# How to read an error plot for simple formulas

An error plot answers a practical question: where may I replace a full formula by a simpler one? First choose the error you can accept. Then find where each error curve lies below that level, and read off the temperatures.

The example is a model semiconductor, not a particular material. Its atoms vibrate at a single frequency $\omega$, and its volume is fixed. Heat frees electrons across an energy gap $E_g$, which itself shrinks as the temperature $T$ rises. If you plot the logarithm of the electron density (divided by $T^{3/2}$) against $1/T$, the slope gives an energy

$$H = E_g - T\,\frac{dE_g}{dT}.$$

Two simpler formulas compete to replace it:

- **Cold:** use the gap $E_g$ itself. The vibrations are nearly frozen into their lowest state, so the gap hardly changes and the second term fades.
- **Hot:** use $E_s - A\hbar\omega/3kT$. Here $E_s$ is the gap without any vibrations, $A$ is how far the vibrations lower it at absolute zero, $\hbar$ is the reduced Planck constant and $k$ is Boltzmann's constant.

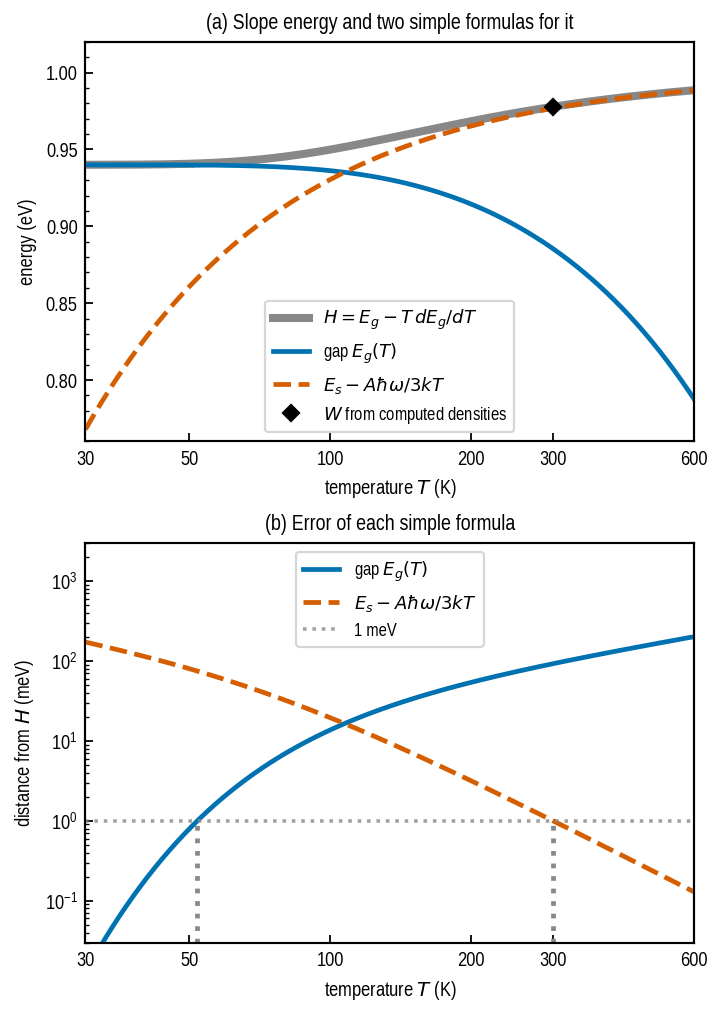

**1. See who follows whom.** In panel (a), the blue curve leaves the thick grey one on the left, and the dashed orange curve joins it on the right. Grey is the reference because it is the full formula for the slope. The black diamond, a slope taken from separately computed densities, lies far above blue: at 300 K the gap alone will not do. Grey and orange are too close there to tell apart by eye, which is why we need panel (b).

**2. Set a tolerance.** Panel (b) shows the distance of each formula from $H$. Take 1 meV, the horizontal dotted line. Blue is below it up to about 50 K; orange is below it from about 300 K to the end of the plot at 600 K. Between these ranges, use the full formula.

**3. Try a looser tolerance.** Slide the horizontal line upwards in your mind. The forbidden middle range narrows and closes where the two error curves cross. Read the height of that crossing: if you can accept that error, one of the simple formulas always serves, and the crossing temperature tells you when to switch.

**4. Use the slope to price accuracy.** Both axes of panel (b) are logarithmic, so a straight line means a power law. Orange is nearly straight on the right. It falls from 1 meV at 300 K to about 0.13 meV at 600 K:

$$\frac{1}{0.13} \approx 8 = 2^3.$$

Doubling the temperature divides the error by eight, so the error falls roughly as $1/T^3$.

Blue behaves differently: it plunges ever more steeply towards the cold end, because the vibrations freeze out exponentially. Follow it from 1 meV down to 0.1 meV and see how few kelvin of cooling that tenfold gain costs.